# Hot-electron temperature profile of a biased diffusive wire

## 1. Conventions and premises

A wire of length $L$ and uniform cross-section $A$ occupies $0\le x\le L$ and joins two reservoirs. Write $\xi=x/L$; a prime denotes $d/dx$. The electron charge is $-e$ with $e>0$, and $k$ is the Boltzmann constant. Fluxes are per unit area and positive along $+x$.

$E$ is the total energy of an electron, electrostatic part included. $f(x,E)$ is the occupation of states, averaged over directions of motion. The electrochemical potential is written $\mu=-e\phi$, which defines the local voltage $\phi$. The zero of energy is the value of $\mu$ in the right reservoir.

**P1. Steady state.** Nothing depends on time, and there is no magnetic field. Neither charge nor heat crosses the side walls. All quantities are uniform over the cross-section.

**P2. Diffusion.** The elastic mean free path is much shorter than $L$, and elastic scattering is much faster than inelastic scattering. The static field and elastic scattering both conserve $E$, so electrons of each $E$ diffuse, with a particle flux per unit energy

$$J(x,E)=-\nu D\,\partial_x f. \tag{1}$$

Here $\nu$ is the density of states per unit volume, spin included, and $D$ is the diffusion constant.

**P3. Degenerate metal.** The thermal energy and the bias energy $eV$ are much smaller than the Fermi energy measured from the band bottom. We take $\nu$ and $D$ as constants and extend energy integrals over the whole real axis.

**P4. Local equilibrium.** Electron–electron collisions redistribute energy over a length much shorter than $L$. We take $f$ to be a Fermi function with a local $\mu(x)$ and a local electron temperature $T(x)$:

$$f=\frac{1}{e^{u}+1},\qquad u=\frac{E-\mu(x)}{kT(x)}. \tag{2}$$

In $e^u$ and similar exponentials, $e$ is the base of natural logarithms.

**P5. No phonon cooling.** Inside the wire the electrons exchange no energy with the lattice. The inelastic collisions are local electron–electron collisions, which conserve particle number and energy.

**P6. Ideal reservoirs.** Both ends are in equilibrium at temperature $T_0$, and the whole bias $V>0$ falls across the wire:

$$T(0)=T(L)=T_0,\qquad \phi(0)=V,\qquad \phi(L)=0. \tag{3}$$

## 2. Conservation laws

Let $C(x,E)$ be the net rate, per unit volume and unit energy, at which collisions bring electrons to energy $E$. In the steady state this gain equals the net outflow:

$$\partial_x J=C. \tag{4}$$

By P5 the collision term obeys two sum rules,

$$\int C\,dE=0,\qquad \int E\,C\,dE=0.$$

Define the electric current density and the energy flux,

$$j=-e\int J\,dE,\qquad j_E=\int E\,J\,dE.$$

Integrate (4) over energy, first with weight $-e$ and then with weight $E$. The sum rules remove the right side in both cases:

$$j'=0,\qquad j_E'=0. \tag{5}$$

The heat flux $q$ is the energy flux counted from the local electrochemical potential, $q=\int(E-\mu)J\,dE$. With $\int J\,dE=-j/e$ and $\mu=-e\phi$,

$$j_E=q+\mu\int J\,dE=q+\phi j. \tag{6}$$

## 3. Currents and the Wiedemann–Franz law

Introduce the thermal window

$$w(u)=-\frac{df}{du}=\frac{e^u}{(e^u+1)^2}=\frac{1}{4\cosh^2(u/2)}.$$

At fixed $E$, equation (2) gives $\partial_x u=-\mu'/(kT)-uT'/T$. By the chain rule,

$$\partial_x f=\frac{w(u)}{kT}\left(\mu'+k\,u\,T'\right).$$

At fixed $x$ we have $dE=kT\,du$, so (1) becomes

$$J\,dE=-\nu D\,w(u)\left(\mu'+k\,u\,T'\right)du. \tag{7}$$

Three moments of $w$ are needed. The zeroth is the drop of $f$ from 1 to 0, so $\int w\,du=1$. The first vanishes because $w$ is even. For the second, use evenness and integrate by parts:

$$\int_{-\infty}^{\infty}u^2w\,du=2\int_0^\infty u^2w\,du=4\int_0^\infty\frac{u\,du}{e^u+1}.$$

For $u>0$, expand $1/(e^u+1)=\sum_{n\ge1}(-1)^{n+1}e^{-nu}$. Each term gives $\int_0^\infty ue^{-nu}du=1/n^2$, and termwise integration is allowed because $\sum 1/n^2=\pi^2/6$ converges. The alternating sum is the full sum minus twice its even terms, $\pi^2/6-\pi^2/12=\pi^2/12$. Hence

$$\int_{-\infty}^{\infty}u^2w\,du=\frac{\pi^2}{3}. \tag{8}$$

**Charge.** Multiply (7) by $-e$ and integrate. The term in $T'$ carries the first moment and drops out:

$$j=e\nu D\,\mu'=-\sigma\phi',\qquad \sigma=e^2\nu D. \tag{9}$$

This is Ohm's law, with a conductivity $\sigma$ independent of temperature. Under P3 a temperature gradient drives no electric current.

**Heat.** Multiply (7) by $E-\mu=kTu$ and integrate. Now the term in $\mu'$ carries the first moment and drops out:

$$q=-\nu D\,\frac{\pi^2}{3}k^2\,TT'.$$

Replace $\nu D$ by $\sigma/e^2$:

$$q=-\kappa T',\qquad \kappa=\mathcal L_0\sigma T,\qquad \mathcal L_0=\frac{\pi^2k^2}{3e^2}. \tag{10}$$

This is the Wiedemann–Franz law for the thermal conductivity $\kappa$, with Lorenz number $\mathcal L_0$. The same factor $\nu D$ governs both fluxes, so it cancels from $\kappa/\sigma$.

## 4. The heat equation

Equations (5) and (9) give $\phi''=0$. With the boundary values (3),

$$\phi=V(1-\xi),\qquad j=\frac{\sigma V}{L}. \tag{11}$$

The current is therefore $I=jA=V/R$, with resistance $R=L/(\sigma A)$.

Differentiate (6) and use both laws (5):

$$q'=-j\phi'=\frac{\sigma V^2}{L^2}. \tag{12}$$

The right side is the Joule power per unit volume. Insert (10):

$$-\frac{d}{dx}\left(\mathcal L_0\sigma T\frac{dT}{dx}\right)=\frac{\sigma V^2}{L^2}.$$

The conductivity multiplies both conduction and heating, and cancels. Since $TT'=\tfrac12(T^2)'$, the equation is linear in $T^2$:

$$\frac{d^2(T^2)}{dx^2}=-\frac{2V^2}{\mathcal L_0L^2}. \tag{13}$$

No expansion in $T-T_0$ has been made.

## 5. Profile and peak

Integrate (13) twice:

$$T^2=c_0+c_1\xi-\frac{V^2}{\mathcal L_0}\xi^2.$$

The condition at $\xi=0$ gives $c_0=T_0^2$. The condition at $\xi=1$ then gives $c_1=V^2/\mathcal L_0$. Both constants are fixed, so the solution with $T>0$ is unique:

$$\boxed{T(x)^2=T_0^2+\frac{V^2}{\mathcal L_0}\,\frac{x}{L}\left(1-\frac{x}{L}\right)} \tag{14}$$

Because $\xi(1-\xi)=\tfrac14-(\xi-\tfrac12)^2$, the profile is symmetric about the midpoint and has its maximum there:

$$\boxed{T_{\max}=\sqrt{T_0^2+\frac{V^2}{4\mathcal L_0}}} \tag{15}$$

Equations (14) and (15) hold under P1–P6. At a given voltage the peak contains neither $\sigma$, $A$ nor $L$, and so does not depend on the resistance.

## 6. Consequences

**Bias scale.** Define

$$\Theta=\frac{V}{2\sqrt{\mathcal L_0}}=\frac{\sqrt3}{2\pi}\,\frac{eV}{k}.$$

Then $T_{\max}^2=T_0^2+\Theta^2$, or

$$T_{\max}-T_0=\frac{\Theta^2}{T_{\max}+T_0}.$$

For $\Theta\ll T_0$ the denominator tends to $2T_0$, and the rise is quadratic in the bias: $T_{\max}-T_0\simeq V^2/(8\mathcal L_0T_0)$. For $\Theta\gg T_0$, with P3 still in force, $T_{\max}\simeq\Theta$ is linear in the bias. Since $T_{\max}\ge\Theta$ for every $T_0$, cooling the reservoirs cannot bring the peak below $\Theta$.

**Heat flow.** From (10) and (14), the heat current along the wire is

$$Q(x)=Aq=-\frac{\mathcal L_0\sigma A}{2}(T^2)'=\frac{V^2}{R}\left(\xi-\frac12\right). \tag{16}$$

It vanishes at the midpoint and equals $\mp V^2/(2R)$ at the left and right ends. Each reservoir thus receives half of the Joule power $P=V^2/R$.

**Mean temperature.** With $y=2\xi-1$, equation (14) reads $T^2=T_{\max}^2-\Theta^2y^2$, an arc of an ellipse. Its average over the length is

$$\bar T=\int_0^1\sqrt{T_{\max}^2-\Theta^2y^2}\,dy.$$

Substitute $\Theta y=T_{\max}\sin\theta$. The upper limit $\theta_1$ obeys $\sin\theta_1=\Theta/T_{\max}$ and $\cos\theta_1=T_0/T_{\max}$, so

$$\bar T=\frac{T_{\max}^2}{\Theta}\int_0^{\theta_1}\cos^2\theta\,d\theta=\frac{T_0}{2}+\frac{T_{\max}^2}{2\Theta}\arcsin\frac{\Theta}{T_{\max}}. \tag{17}$$

## 7. Arbitrary shape and conductivity

Replace the uniform wire by a connected conductor of any shape with two contacts. Let $\sigma(\mathbf r)=e^2\nu D>0$ depend on position but not on energy, and keep the other premises. The steps of Section 3 are local, so they give

$$\mathbf j=-\sigma\nabla\phi,\qquad \mathbf q=-\mathcal L_0\sigma T\nabla T.$$

By (6) the energy flux is then proportional to a gradient:

$$\mathbf j_E=-\sigma\nabla\Psi,\qquad \Psi=\tfrac12\left(\phi^2+\mathcal L_0T^2\right).$$

The conservation laws become $\nabla\cdot(\sigma\nabla\phi)=0$ and $\nabla\cdot(\sigma\nabla\Psi)=0$. Form the combination

$$\chi=\Psi-\tfrac12\mathcal L_0T_0^2-\tfrac12V\phi.$$

By linearity, $\nabla\cdot(\sigma\nabla\chi)=0$. On both contacts $\chi=0$, by (3). On the side walls its normal derivative vanishes, because neither charge nor energy crosses them. The divergence theorem gives

$$\int\sigma|\nabla\chi|^2\,d^3r=\oint\chi\,\sigma\nabla\chi\cdot d\mathbf S=0.$$

Hence $\chi$ is constant, and the constant is its contact value, zero. Solving $\chi=0$ for the temperature,

$$T^2=T_0^2+\frac{\phi\,(V-\phi)}{\mathcal L_0}. \tag{18}$$

The product $\phi(V-\phi)$ is largest at $\phi=V/2$. The voltage is continuous and runs from $V$ to 0, so it takes that value somewhere in the conductor. The peak is therefore again (15): shape and conductivity set where it lies and leave its height unchanged. For the uniform wire, inserting (11) in (18) returns (14).

## 8. Relaxing two premises

### Without local equilibrium

Return to the uniform wire and drop P4. Put $g=-\partial_Ef$, which has unit integral over energy, and assume that $g$ and $\partial_xf$ decay exponentially at large $|E|$. Define the moments $M_n=\int E^ng\,dE$ and an effective temperature by

$$e^2\mathcal L_0T_{\rm eff}^2=M_2-M_1^2.$$

For a Fermi function, (8) makes the right side $\pi^2k^2T^2/3$, so that $T_{\rm eff}=T$.

Integration by parts in $E$, followed by (1), gives

$$M_1'=\int\partial_xf\,dE=\frac{j}{e\nu D},\qquad M_2'=2\int E\,\partial_xf\,dE=-\frac{2j_E}{\nu D}.$$

The laws (5) were derived without P4, so both moments are linear in $x$. The reservoirs fix their end values, whence

$$M_1=-eV(1-\xi),\qquad M_2=e^2\mathcal L_0T_0^2+e^2V^2(1-\xi).$$

Subtracting $M_1^2$ from $M_2$,

$$T_{\rm eff}^2=T_0^2+\frac{V^2}{\mathcal L_0}\,\xi(1-\xi).$$

Thus (14) holds for $T_{\rm eff}$ at any electron–electron collision rate compatible with P2. This includes $C=0$, where (1) and (4) give $f=(1-\xi)f(0,E)+\xi f(L,E)$. The role of P4 is to make $T_{\rm eff}$ a thermodynamic temperature.

### With phonon cooling: the meaning of "short"

Restore P4 and relax P5. Let the electrons lose a power $p(T)$ per unit volume to a lattice held at $T_0$, with $p$ continuous, non-decreasing and zero at $T_0$. Particle number is still conserved, and by P2 the fluxes keep the forms (9) and (10). The loss is subtracted from the right side of (12), so the new profile $\tilde T$ obeys

$$\frac{\mathcal L_0\sigma}{2}(\tilde T^2)''=-\frac{\sigma V^2}{L^2}+p(\tilde T). \tag{19}$$

Three steps bound it, with $T$ still denoting the profile (14).

1. At an interior minimum with $\tilde T<T_0$ we would have $p\le0$, and (19) would make $(\tilde T^2)''$ negative. That is impossible at a minimum. Hence $\tilde T\ge T_0$ and $p(\tilde T)\ge0$.
2. The difference $d=T^2-\tilde T^2$ vanishes at both ends and obeys $d''=-2p(\tilde T)/(\mathcal L_0\sigma)\le0$. It is concave, so $d\ge0$. Hence $\tilde T\le T_{\max}$ and $p(\tilde T)\le p(T_{\max})$.
3. The function $d-p(T_{\max})\,x(L-x)/(\mathcal L_0\sigma)$ vanishes at both ends. Its second derivative is $2[p(T_{\max})-p(\tilde T)]/(\mathcal L_0\sigma)\ge0$. It is convex, so it is nowhere positive.

Steps 2 and 3 bound $d$ on both sides:

$$0\le d\le\eta\,\frac{V^2}{\mathcal L_0}\,\xi(1-\xi),\qquad \eta=\left(\frac{L}{L_*}\right)^2,\qquad L_*=V\sqrt{\frac{\sigma}{p(T_{\max})}}.$$

The midpoint gives a lower bound on the peak, and step 2 an upper one:

$$T_0^2+(1-\eta)\,\Theta^2\le\tilde T_{\max}^2\le T_0^2+\Theta^2. \tag{20}$$

Cooling thus lowers $T^2-T_0^2$ by at most the fraction $\eta$. We call a wire short when $L\ll L_*$, so that $\eta\ll1$.

## 9. Numerical illustration

Take a short silver line on a chip, with both contact pads at $T_0$ = 4 K and a bias $V$ = 1 mV, and model it by P1–P6. No property of silver then enters the temperatures.

The Lorenz number is $\mathcal L_0$ = 2.44 × 10⁻⁸ V²/K², and the bias scale is $\Theta$ = 3.20 K. Equation (15) gives

$T_{\max}$ = 5.12 K,

a rise of 1.12 K above the pads. Equation (17) gives the mean $\bar T$ = 4.77 K.

For the current and power, assume a length of 1000 nm, a width of 100 nm, a thickness of 50 nm and a conductivity of 2 × 10⁷ S/m. Results that rest on these assumed parameters belong to the model line, not to silver. They are $R$ = 10 Ω, $I$ = 0.100 mA and $P$ = 100 nW. Equations (11), (14) and (16) give the left half of the line:

| $x/L$ | $\phi$ (mV) | $T$ (K) | $Q$ (nW) |
|---|---|---|---|
| 0 | 1.000 | 4.00 | -50.0 |
| 1/8 | 0.875 | 4.53 | -37.5 |
| 1/4 | 0.750 | 4.87 | -25.0 |
| 3/8 | 0.625 | 5.06 | -12.5 |
| 1/2 | 0.500 | 5.12 | 0 |

In the right half $T$ is mirrored and $Q$ is mirrored with the opposite sign, so each pad receives 50 nW. A different resistance at the same bias rescales the $Q$ column and leaves the $T$ column unchanged.

The plot below shows the profile (14) along the whole line, with the pads held at $T_0$ = 4 K, for the bias $V$ = 1 mV of the table and for half and twice that bias. Each curve is an arc of an ellipse that peaks at the midpoint, and in order of increasing bias the peaks lie 0.31 K, 1.12 K and 3.55 K above the pads. Each doubling of $V$ multiplies the rise by less than four, because the quadratic law gives way to a linear one as $\Theta$ grows past $T_0$.

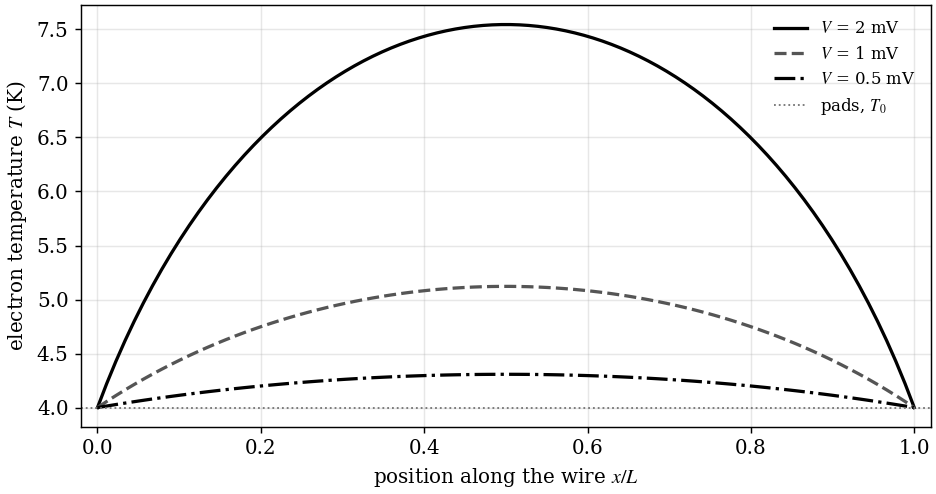

To apply the bound (20), assume the model cooling law $p=\Sigma\,(T^5-T_0^5)$ with an assumed $\Sigma$ = 5 × 10⁸ W/(m³ K⁵). Then $L_*$ = 4000 nm and $\eta$ = 0.063. With this cooling included, the peak electron temperature of the model line lies between 5.06 K and 5.12 K.